\section*{Premises and conventions}

Capacitances and charges are per unit area. The elementary charge is $q>0$, so an electron has charge $-q$. Permittivities are absolute: $\varepsilon_i=\kappa_i\varepsilon_0$. The $z$ axis points from the gate to the channel. The gate fills $z<-t$, the insulators $-t<z<0$, and a semiconductor film $0<z<w$.

\begin{enumerate}
\item The stack is planar and laterally uniform. The displacement behind the film does not change with bias.
\item Insulator $i$ is linear, with thickness $t_i$. Fixed charges and interface dipoles are allowed, but do not change with bias. No current crosses the insulators.
\item Bias changes are slow enough for each electrode to stay in internal equilibrium. The electrochemical potentials $\mu_g$ (gate) and $\mu_s$ (channel) are electron energies that include the electrostatic energy.
\item The gate is a half-space with linear Thomas--Fermi screening, density of states $g$ per energy and volume, and background permittivity $\varepsilon_0$.
\item The channel is an n-type film with ionised donors and a lateral contact. Its electrons have one isotropic parabolic valley of mass $m$, spin degeneracy two, and one occupied subband. They interact through the mean electrostatic potential. Hard walls at $z=0,w$ give the density profile $|\chi|^2=(2/w)\sin^2(\pi z/w)$, which is held rigid.
\end{enumerate}

The gate voltage is defined by
\begin{equation}
qV=\mu_s-\mu_g .
\label{V}
\end{equation}
Let $Q$ be the gate charge and $C=dQ/dV$. The capacitance-equivalent thickness is the thickness of a reference insulator with the same capacitance:
\begin{equation}
\mathrm{CET}=\frac{\varepsilon_r}{C},\qquad \varepsilon_r=\kappa_r\varepsilon_0 .
\label{def}
\end{equation}
The reference is SiO$_2$, with $\kappa_r=$ 3.9 fixed as part of the definition.

\section*{1. The series sum}

Let $\phi_g$ and $\phi_s$ be the electrostatic potentials at the electrode faces $z=-t$ and $z=0$. Adding and subtracting $q\phi_s$ and $q\phi_g$ in \eqref{V} gives
\begin{equation}
V=(\phi_g-\phi_s)+\frac{\mu_s+q\phi_s}{q}-\frac{\mu_g+q\phi_g}{q}.
\label{split}
\end{equation}

Change the gate charge by $dQ$. The field deep in the gate stays zero. By Gauss's law, with fixed insulator charges, the displacement changes by $dQ$ in each insulator. The field in layer $i$ therefore changes by $dQ/\varepsilon_i$. Fixed dipoles add constant potential steps, hence
\begin{equation}
d(\phi_g-\phi_s)=dQ\sum_i\frac{t_i}{\varepsilon_i}.
\end{equation}

Define the electrode capacitances by
\begin{equation}
\frac1{C_s}=\frac1q\frac{d(\mu_s+q\phi_s)}{dQ},\qquad
\frac1{C_g}=-\frac1q\frac{d(\mu_g+q\phi_g)}{dQ}.
\label{electrodes}
\end{equation}
Differentiating \eqref{split} with respect to $Q$ and using \eqref{def} gives
\begin{equation}
\boxed{\mathrm{CET}=\varepsilon_r\left[\sum_i\frac{t_i}{\varepsilon_i}+\frac1{C_s}+\frac1{C_g}\right]}
\label{budget}
\end{equation}
Work functions and fixed charges shift $V$ at given $Q$. They leave no separate term in \eqref{budget}, since their contributions to $V$ have zero or already counted derivatives.

\section*{2. The gate term}

Let $x=-t-z\ge0$ be the depth in the gate, and let $\delta\phi(x)$ be the potential change relative to the gate interior. Since $\mu_g$ is uniform, the electron density changes by $gq\,\delta\phi$, and the charge density by
\begin{equation}
\delta\rho=-q^2g\,\delta\phi .
\end{equation}
Poisson's equation becomes
\begin{equation}
\frac{d^2\delta\phi}{dx^2}=\frac{\delta\phi}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon_0}{q^2g}} .
\end{equation}
The solution that vanishes in the interior is $\delta\phi(0)e^{-x/\lambda}$. Integrating its charge density gives
\begin{equation}
dQ=\int_0^\infty\delta\rho\,dx=-\frac{\varepsilon_0}{\lambda}\,\delta\phi(0).
\end{equation}
In the neutral interior, the electron density fixes $\mu_g+q\phi$. Thus $d(\mu_g+q\phi_g)=q\,\delta\phi(0)$, and \eqref{electrodes} yields
\begin{equation}
\frac1{C_g}=\frac{\lambda}{\varepsilon_0}.
\label{gate}
\end{equation}

\section*{3. The channel term}

Let $n$ be the electron sheet density. The displacement behind the film is unchanged, so the film takes up the charge $-dQ$, and $dQ=q\,dn$. Let $E_0$ be the subband edge. Split
\begin{equation}
\mu_s+q\phi_s=(\mu_s-E_0)+(E_0+q\phi_s).
\label{two}
\end{equation}

\paragraph{Filling the subband.}
Spin-degenerate states inside a circle of radius $k$ number $2\pi k^2/(2\pi)^2=k^2/(2\pi)$ per area. With $k^2=2m(E-E_0)/\hbar^2$, the density of states is
\begin{equation}
D=\frac{m}{\pi\hbar^2}.
\end{equation}
Integrating $D$ times the Fermi function from $E_0$ upward gives
\begin{equation}
n=Dk_BT\ln\!\left[1+e^{(\mu_s-E_0)/k_BT}\right].
\end{equation}
Set $u=n/(Dk_BT)$. Inversion and differentiation give
\begin{equation}
\mu_s-E_0=k_BT\ln(e^u-1),\qquad
\frac{d(\mu_s-E_0)}{dn}=\frac{1}{D(1-e^{-u})}.
\label{fill}
\end{equation}

\paragraph{Depth of the charge.}
For the rigid profile, the confinement energy $K=\pi^2\hbar^2/(2mw^2)$ is constant. The electrostatic part of $E_0$ is $-q\int_0^w\phi|\chi|^2dz$. Because $|\chi|^2$ is normalised,
\begin{equation}
d(E_0+q\phi_s)=-q\int_0^w\left[d\phi(z)-d\phi_s\right]|\chi(z)|^2dz .
\label{shift}
\end{equation}
Let $P(z)=\int_0^z|\chi|^2dz'$. Gauss's law gives the displacement change $dQ\,[1-P(z)]$ in the film. With film permittivity $\varepsilon_s$,
\begin{equation}
d\phi(z)-d\phi_s=-\frac{dQ}{\varepsilon_s}\int_0^z[1-P(z')]\,dz' .
\end{equation}
Insert this in \eqref{shift} and exchange the order of integration. The integral of $|\chi|^2$ from $z'$ to $w$ is $1-P(z')$, so
\begin{equation}
d(E_0+q\phi_s)=\frac{q\,dQ}{\varepsilon_s}\,\ell,\qquad
\ell=\int_0^w[1-P(z)]^2dz .
\label{depth}
\end{equation}
With $y=z/w$, integration of the profile gives $P=y-\sin(2\pi y)/(2\pi)$. Therefore
\begin{align}
\frac{\ell}{w}
&=\int_0^1(1-y)^2dy+\frac1\pi\int_0^1(1-y)\sin(2\pi y)\,dy
+\frac1{4\pi^2}\int_0^1\sin^2(2\pi y)\,dy\notag\\
&=\frac13+\frac1{2\pi^2}+\frac1{8\pi^2}
=\frac13+\frac5{8\pi^2}.
\label{ell}
\end{align}

Add \eqref{fill} and \eqref{depth}, using $dn=dQ/q$:
\begin{equation}
\frac1{C_s}=\frac1{q^2D(1-e^{-u})}+\frac{\ell}{\varepsilon_s}.
\label{channel}
\end{equation}
The first term is the cost in chemical potential of filling states. The second is the change in the potential drop from the film face, averaged over the electron profile, per unit change of gate charge.

\section*{4. The scaling floor}

Let the insulators be a high-permittivity layer $(t_h,\kappa_h)$ and an interfacial layer $(t_i,\kappa_i)$. Equations \eqref{budget}, \eqref{gate} and \eqref{channel} give
\begin{equation}
\mathrm{CET}=\frac{\kappa_r}{\kappa_h}t_h+\mathrm{CET}_0(n),
\label{line}
\end{equation}
\begin{equation}
\mathrm{CET}_0(n)=\kappa_r\left[\frac{t_i}{\kappa_i}+\frac{\ell}{\kappa_s}+\lambda\right]
+\frac{\varepsilon_r}{q^2D(1-e^{-u})}.
\label{floor}
\end{equation}
Here $\kappa_s=\varepsilon_s/\varepsilon_0$. Thin the high-permittivity layer at fixed $n$, with the interfacial layer and electrodes unchanged. Then $\mathrm{CET}_0$ is constant, and $t_h\ge0$ implies
\begin{equation}
\boxed{\mathrm{CET}\ge\mathrm{CET}_0(n)}
\end{equation}
Equality is the formal limit $t_h\to0$ with all premises retained. A target $\mathrm{CET}_*>\mathrm{CET}_0$ requires
\begin{equation}
t_h=\frac{\kappa_h}{\kappa_r}\left(\mathrm{CET}_*-\mathrm{CET}_0\right).
\label{target}
\end{equation}

The condition of fixed $n$ matters: at fixed $V$, thinning can change $n$ and hence $C_s$. A bound independent of bias follows from $0<1-e^{-u}<1$ for finite $n>0$ and $T>0$:
\begin{equation}
\mathrm{CET}>\kappa_r\left[\frac{t_i}{\kappa_i}+\frac{\ell}{\kappa_s}+\lambda\right]+\frac{\varepsilon_r}{q^2D}.
\label{bound}
\end{equation}

Relative scaling follows from \eqref{line}. If $f=\kappa_rt_h/(\kappa_h\mathrm{CET})$ is the share of the high-permittivity layer, halving $t_h$ at fixed $n$ lowers CET by the fraction $f/2$. Since $\mathrm{CET}_0>0$, this is less than one half.

\section*{5. Illustration: InGaAs / Al$_2$O$_3$ / Ni in accumulation}

Take a model stack of this kind at 300 K, with an Al$_2$O$_3$ layer of 3 nm and $n=$ 5 × 10¹² cm$^{-2}$. The following parameters are assumed:
\begin{itemize}
\item Al$_2$O$_3$ layer: $\kappa_h=$ 9.
\item Interfacial layer: $t_i=$ 0.3 nm, $\kappa_i=$ 6.
\item InGaAs film: $w=$ 5 nm, $m=$ 0.05 $m_e$, $\kappa_s=$ 14, donor sheet density 10¹² cm$^{-2}$.
\item Ni gate: $g=$ 10²³ eV$^{-1}$\,cm$^{-3}$.
\end{itemize}
The electron density exceeds the donor density, so the film is in accumulation. The zero-field spacing of the first two subbands, $3K=$ 0.902 eV, exceeds $\mu_s-E_0=$ 0.239 eV.

Equation \eqref{ell} gives $\ell=$ 1.98 nm, and the gate screening length is $\lambda=$ 0.0235 nm. The budget is

\begin{center}
\begin{tabular}{lll}
Contribution & Expression & CET (nm)\\
\hline
Al$_2$O$_3$ layer & $\kappa_rt_h/\kappa_h$ & 1.300\\
Interfacial layer & $\kappa_rt_i/\kappa_i$ & 0.195\\
Channel, filling & $\varepsilon_r/[q^2D(1-e^{-u})]$ & 1.032\\
Channel, depth & $\kappa_r\ell/\kappa_s$ & 0.552\\
Gate & $\kappa_r\lambda$ & 0.092\\
\hline
Total & CET & 3.171\\
Without Al$_2$O$_3$ layer & $\mathrm{CET}_0$ & 1.871
\end{tabular}
\end{center}

The floor exceeds the contribution of the Al$_2$O$_3$ layer, and state filling is its largest term. Halving the layer thickness at the same $n$ gives a CET of 2.521 nm, a reduction of 20.5 percent.

For a target CET of 2.5 nm, \eqref{target} requires an Al$_2$O$_3$ thickness of 1.45 nm. A target below 1.871 nm cannot be met at this $n$ by thinning that layer. These results belong to the model stack with the assumed parameters.

How does the floor depend on the electron density at which the layer is thinned? The plot shows $\mathrm{CET}_0(n)$ from \eqref{floor} at 300 K, with the interfacial layer, film and gate of this stack held fixed. The floor falls steeply for $n$ below $Dk_BT=$ 5.4 × 10¹¹ cm$^{-2}$ and flattens at higher densities towards the bound \eqref{bound}, here 1.87 nm.

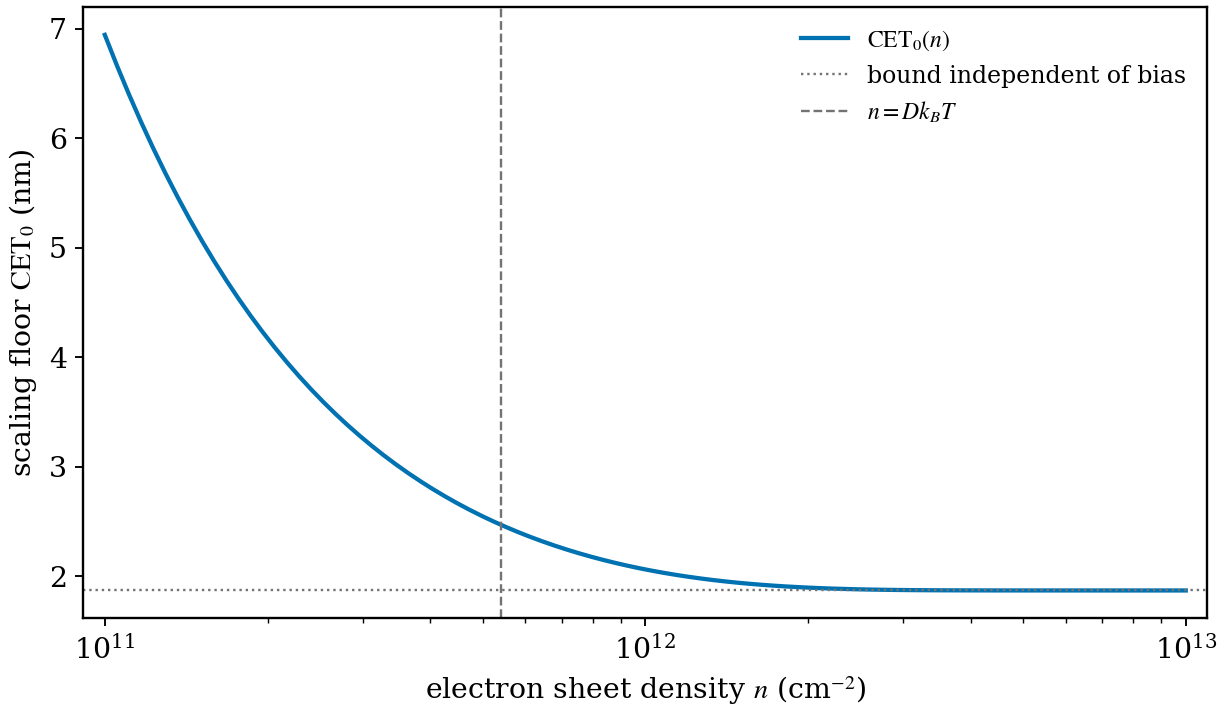

